# Combes–Thomas bound in an alloy gap: power-law hopping

## Setup

**Conventions.** $H$ is a bounded Hermitian matrix on the sites of a chain, with integer positions $x,y$ and $r=|x-y|$. $G(E)=(H-E)^{-1}$, $E$ real, $D=\mathrm{dist}(E,\text{spectrum of }H)>0$. Norms are operator norms on $\ell^2$.

**Combes–Thomas bound.** If $\mu>0$ satisfies
$$\sup_x\sum_y |H_{xy}|\left(e^{\mu|x-y|}-1\right)\le \frac D2 ,$$
then
$$|G_{xy}(E)|\le \frac2D\,e^{-\mu|x-y|}.$$
No periodicity is assumed. $D$ may be replaced throughout by any positive lower bound $D_0\le D$.

**Model SiGe alloy.** All energies and the hopping law are assumed parameters of a model.

- Cell $c$ holds sites $2c$ and $2c+1$: a conduction-type level $+u_c$ and a valence-type level $-u_c$.
- Si cell: $u_{\rm Si}=$ 0.6 eV. Ge cell: $u_{\rm Ge}=$ 0.4 eV. Any arrangement of cells is allowed.
- Hopping between all pairs of sites: $H_{xy}=t/r^4$, with $t=$ 0.1 eV.
- Energy studied: $E=0$.

**Gap for every arrangement.** Write $H=V+T$, with $V$ the levels and $T$ the hopping.

- $|V_{xx}|\ge u_{\rm Ge}$, so $\|V\psi\|\ge u_{\rm Ge}\|\psi\|$.
- The row sums of $|T|$ are at most $2t\sum_{r\ge1}r^{-4}=2t\,\zeta(4)$, so $\|T\|\le 2t\,\zeta(4)$.
- Hence $\|H\psi\|\ge D_0\|\psi\|$ with
$$D_0=u_{\rm Ge}-2t\,\zeta(4).$$

This gives $D\ge D_0=$ 184 meV. $H$ has diagonal elements of both signs, so its spectrum has points on both sides of zero: $E=0$ lies in a gap.

**Task.** Bound $|G_{xy}(0)|$ at large $r$.

## Attempt (WRONG: the result below is false)

1. Insert the hopping into the condition:
$$2t\sum_{r\ge1}\frac{e^{\mu r}-1}{r^4}\le\frac{D_0}{2}.$$
2. The terms fall quickly. At the $\mu$ found in step 3, the term at $r=8$ is less than a hundredth of the term at $r=1$. "So the sum has converged; stop at $r=8$."
3. Solve
$$2t\sum_{r=1}^{8}\frac{e^{\mu r}-1}{r^4}=\frac{D_0}{2}.$$
The root is $\mu_{\rm w}=$ 0.308 per site.
4. **Wrong answer:**
$$|G_{xy}(0)|\le W(r)=\frac{2}{D_0}\,e^{-\mu_{\rm w}r}\quad\text{for all }x,y.$$

## Symptom

**Direct inversion.** Take a finite chain of 120 sites, numbered from 0. Let cell $c$ be Ge if $\cos(c^2)>1/2$ (argument in radians), otherwise Si. The bounds on $V$ and $T$ hold for this chain too, so $D\ge D_0$ again. Invert $H$ and read off the elements between site 8 and site $8+r$.

- From $r=$ 40 to $r=$ 80, $|G|$ falls by a factor 10.6. The claimed ceiling $W$ falls by a factor 2.28 × 10⁵.
- At $r=$ 80, $|G|=$ 1.40 × 10⁻⁸ eV⁻¹, above the ceiling $W=$ 2.09 × 10⁻¹⁰ eV⁻¹. An upper bound has been exceeded.

**Moving the cut.** Stop the sum at $r=$ 100 instead of 8. The root drops from 0.308 to 0.147 per site. For a cut at $R$, the last term alone must obey the condition, so the root $\mu_R$ satisfies
$$\mu_R\le\frac1R\ln\!\left(1+\frac{D_0R^4}{4t}\right)\longrightarrow0\qquad(R\to\infty).$$
The "converged" rate is set by the cut and tends to zero as the cut is removed.

## Faulty line

Step 2. For every $\mu>0$,
$$\frac{e^{\mu r}-1}{r^4}\to\infty\qquad(r\to\infty),$$
so the weighted sum diverges and no $\mu>0$ meets the condition.

**Why the terms look convergent.** With $z=\mu r$, the logarithmic derivative of $(e^z-1)/z^4$ vanishes where
$$z=4\left(1-e^{-z}\right).$$
Since $z/(1-e^{-z})$ rises steadily from 1 to infinity, there is one positive root, $z_*=$ 3.92. The terms fall up to $r=z_*/\mu$ and grow beyond it. For $\mu_{\rm w}$ the turn comes at $r=$ 12.7, past the cut at 8.

**What the attempt did prove.** Its bound holds for a different Hamiltonian, in which all hops longer than 8 sites are deleted. For the stated $H$, the left side of the condition at $\mu_{\rm w}$, summed to $r=$ 100, is already 2.13 × 10⁵ eV. The allowance $D_0/2$ is 0.0918 eV.

## Mended derivation

Prove the bound for a general distance function, then choose one that the hopping can afford.

**Theorem.** Let $\rho(x,y)$ be a metric on the sites with
$$\sup_x\sum_y|H_{xy}|\left(e^{\rho(x,y)}-1\right)\le\frac{D_0}{2},\qquad 0<D_0\le D.$$
Then $|G_{xy}(E)|\le(2/D_0)\,e^{-\rho(x,y)}$.

**Proof.**

1. Fix $y_0$ and a number $M>0$. Set $f(x)=\min\{\rho(x,y_0),M\}$. Then $f$ is bounded, $f(y_0)=0$, and $|f(x)-f(y)|\le\rho(x,y)$ by the triangle inequality.
2. Conjugate: $H_f=e^{f}He^{-f}=H+B$, with
$$B_{xy}=H_{xy}\left(e^{f(x)-f(y)}-1\right).$$
3. For real $a$, $|e^a-1|\le e^{|a|}-1$. So $|B_{xy}|\le|H_{xy}|(e^{\rho(x,y)}-1)$. This majorant is symmetric, so its row and column sums are both at most $D_0/2$. The Schur test gives $\|B\|\le D_0/2$.
4. $H$ is Hermitian, so $\|G\|=1/D\le1/D_0$ and $\|BG\|\le1/2$. From $H_f-E=(1+BG)(H-E)$,
$$\left\|(H_f-E)^{-1}\right\|\le\frac{1/D_0}{1-1/2}=\frac{2}{D_0}.$$
5. The matrix element is $[(H_f-E)^{-1}]_{xy_0}=e^{f(x)}G_{xy_0}$. Its modulus is at most the norm. Choose $M\ge\rho(x,y_0)$, so that $f(x)=\rho(x,y_0)$. ∎

The choice $\rho=\mu|x-y|$ is the Combes–Thomas bound.

**Weight for power-law hopping.** Take
$$\rho(x,y)=s\ln\!\left(1+\frac{|x-y|}{\ell}\right),\qquad s,\ell>0.$$
This is a metric, because $1+(a+b)/\ell\le(1+a/\ell)(1+b/\ell)$ for $a,b\ge0$. The weight $e^\rho=(1+r/\ell)^s$ grows as a power. With hopping $t/r^4$ on a chain the weighted sum converges for $s<3$, and it tends to zero as $\ell\to\infty$. A permitted $\ell$ therefore exists.

**Choice $s=2$.** The condition, taken as an equality, reads
$$2t\sum_{r\ge1}\frac{1}{r^4}\left(\frac{2r}{\ell}+\frac{r^2}{\ell^2}\right)=2t\left(\frac{2\zeta(3)}{\ell}+\frac{\zeta(2)}{\ell^2}\right)=\frac{D_0}{2}.$$
The positive root of this quadratic in $1/\ell$ is
$$\frac1\ell=\frac{-\zeta(3)+\sqrt{\zeta(3)^2+\zeta(2)\,D_0/(4t)}}{\zeta(2)},$$
so $\ell=$ 5.85 sites.

**Corrected answer:**
$$|G_{xy}(0)|\le P(r)=\frac{2}{D_0}\left(1+\frac r\ell\right)^{-2}$$
for every arrangement of Si and Ge cells.

**No exponential bound can replace it.** Consider the infinite chain. Suppose $|G_{xy}|\le Ce^{-\mu r}$ for all $x,y$, with some $\mu>0$.

- $G$ is Hermitian, and zero lies at distance $1/\|H-E\|$ from its spectrum.
- For $0<\nu<\mu$,
$$2C\sum_{r\ge1}e^{-\mu r}\left(e^{\nu r}-1\right)=2C\left[\frac{1}{e^{\mu-\nu}-1}-\frac{1}{e^{\mu}-1}\right]\to0\qquad(\nu\to0).$$
- So the Combes–Thomas bound applies to the matrix $G$ at energy zero, with a small enough $\nu$. It makes $G^{-1}=H-E$ decay exponentially.
- But $H_{xy}=t/r^4$. Contradiction.

**Sharper exponent.** Jaffard's theorem: if a matrix on the chain is invertible on $\ell^2$ and its elements are bounded by a constant times $(1+r)^{-a}$ with $a>1$, its inverse obeys a bound with the same $a$. Here $a=4$, so $|G_{xy}|\le C'(1+r)^{-4}$ for some constant $C'$.

## Size of the error in the model alloy

Same finite chain, same starting site 8. All entries except $r$ and the last column are in eV⁻¹.

| $r$ (sites) | $\lvert G\rvert$ from inversion | wrong ceiling $W$ | mended ceiling $P$ | $\lvert G\rvert/W$ |
|---|---|---|---|---|
| 20 | 2.37 × 10⁻⁶ | 0.0228 | 0.558 | 1.04 × 10⁻⁴ |
| 40 | 1.48 × 10⁻⁷ | 4.77 × 10⁻⁵ | 0.178 | 0.00310 |
| 60 | 4.32 × 10⁻⁸ | 9.98 × 10⁻⁸ | 0.0861 | 0.433 |
| 80 | 1.40 × 10⁻⁸ | 2.09 × 10⁻¹⁰ | 0.0506 | 67.0 |
| 100 | 5.78 × 10⁻⁹ | 4.37 × 10⁻¹³ | 0.0333 | 1.32 × 10⁴ |

- At $r=$ 100 the wrong ceiling lies below the computed $|G|$ by a factor 1.32 × 10⁴.
- At $r=$ 20 and $r=$ 40 the wrong ceiling is not exceeded. A test at short distance misses the slip.
- The mended ceiling holds in every row.

Step 4 of the attempt claims the ceiling $W(r)$ at every distance; it is plotted here with the mended ceiling $P(r)$ and the tabulated $|G|$, for $u_{\rm Si}=$ 0.6 eV, $u_{\rm Ge}=$ 0.4 eV and $t=$ 0.1 eV. On the logarithmic scale $W$ is a straight line that drops below the computed values between $r=$ 60 and $r=$ 80, while $P$ stays above all of them.

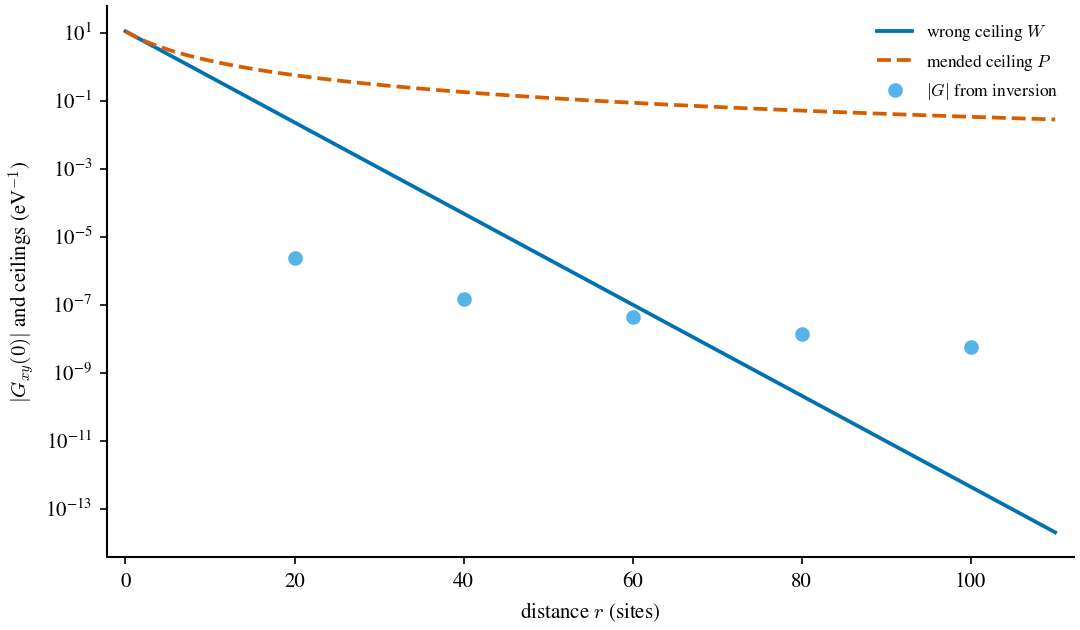

## Where the exponential bound does apply: linear against square root

Keep nearest-neighbour hopping $t$ on a clean infinite chain with all levels at zero. The band is $[-2t,2t]$. Put $E=2t+D$.

**Bound.** The condition is $2t(e^\mu-1)\le D/2$, so the largest permitted rate is
$$\mu=\ln\!\left(1+\frac{D}{4t}\right)\simeq\frac{D}{4t}\qquad(D\to0).$$

**Actual rate.** Insert $G\propto e^{-\kappa r}$ into $(H-E)G=1$ for $r\ge1$: $2t\cosh\kappa=2t+D$. Hence
$$\kappa=2\,\mathrm{arsinh}\sqrt{\frac{D}{4t}}\simeq\sqrt{\frac Dt}\qquad(D\to0),$$
and the equation at $r=0$ fixes the amplitude:
$$G_{xy}=-\frac{e^{-\kappa r}}{2t\sinh\kappa}.$$

At $D/t=$ 0.01 the bound guarantees $\mu=$ 0.00250 per site, while the actual rate is $\kappa=$ 0.100 per site. The bound is linear in $D$; the rate at this parabolic band edge goes as $\sqrt D$. Here the bound is true and weak. With power-law hopping, the exponential claim is false.